# Truncating the small-gap series for a derivative discontinuity

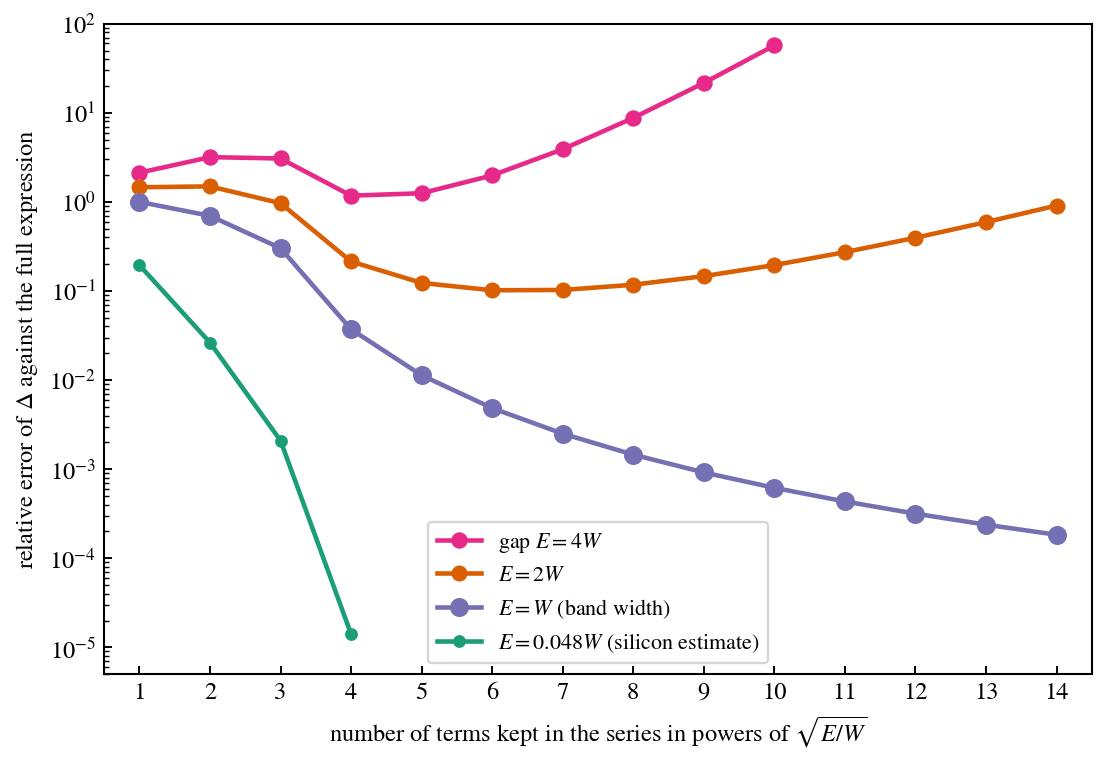

In the GLLB exchange potential, each occupied orbital carries a response weight $K\sqrt{e_{\rm ref}-e_i}$, where $e_i$ is its energy and $K$ is a constant matched to the uniform electron gas. When the first electron enters the conduction band, the reference level $e_{\rm ref}$ jumps across the Kohn-Sham gap $E$, from the valence top to the conduction bottom. All the weights rise, and the potential shifts by $\Delta$, the correction to be added to the gap.

For a free-electron valence band of width $W$ with uniform orbital densities, $\Delta$ has a closed form. With $a=E/W$, its expansion for small gaps is

$$\frac{\Delta}{K\sqrt W}=\frac{3\pi}{8}a-a^{3/2}+\frac{3\pi}{16}a^2-\frac{a^{5/2}}{5}+\frac{a^{7/2}}{35}-\dots$$

The one setting is the number of terms kept. The figure shows what it does to the error, measured against the closed form of this same model.

**Inside the radius of convergence.** The teal curve uses a rough estimate for silicon. The leading term alone is wrong by about 20%, because states near the valence top have square roots that respond to the gap as $\sqrt E$, not linearly. Follow the curve down to $10^{-2}$: the first point below that line gives the number of terms needed for one-percent accuracy.

**What sets the radius.** From the fourth term on, only half-integer powers remain. They can be numbered $q=1,2,\dots$ and written as

$$t_q=\frac{3(-1)^q\,a^{q+3/2}}{(4q^2-1)(2q+3)}.$$

The ratio of successive terms tends to $-a$, so the series converges up to $a=1$. The limit comes from the bottom of the band. A state there lies $W(1+a)$ below the new reference, and the square root of this depth has a branch point at $a=-1$. No insulator has a gap of $-W$, yet that point limits the expansion for positive gaps too.

**On the boundary.** At $E=W$ the powers of $a$ no longer help, and only the denominators, which grow as $q^3$, reduce the terms. On a logarithmic axis, a geometric decay would approach a straight descending line. The blue curve keeps flattening instead, as a power law does: the error still falls, but each new term buys less than the one before.

**Outside.** For $E=2W$ the denominators win at first and the factor $2^q$ wins later. The lowest stretch of the orange curve marks the best place to stop, and its height is the best accuracy that any truncation drawn here can offer. Further right, the climb can be checked against the formula. The terms alternate in sign, and each now carries the sum from one side of the closed form to the other, so neighbouring errors add up to the size of the term between them. Going from 13 to 14 terms adds $t_{11}$, and the closed form gives 0.958, so

$$\frac{|t_{11}|}{0.958}=\frac{1.439}{0.958}\approx1.50 .$$

The last two orange points, near 0.59 and 0.91, have just this sum. Each new term overshoots further than the one before, and the error grows.

For $E=4W$ even the best setting is useless. At the minimum of the magenta curve, the four terms add up to

$$4.712-8.000+9.425-6.400=-0.263,$$

a negative correction, although raising the reference must increase every weight.

**Changing the expansion point.** The cure is to expand about the opposite limit. When the gap is much wider than the band, all occupied states lie at nearly the same depth $E$ below the new reference. Subtracting the average weight before the jump gives

$$\frac{\Delta}{K\sqrt W}\approx\sqrt a-\frac{3\pi}{16}.$$

At $a=4$ this is $2-0.589=1.411$, against 1.508 from the closed form, an error of about 6%. Compare that with the magenta point at two terms: the same number of terms, arranged around the other limit, turns a failed estimate into a serviceable one. The ratio $E/W$ should therefore choose the expansion first; only then does the number of terms control its accuracy.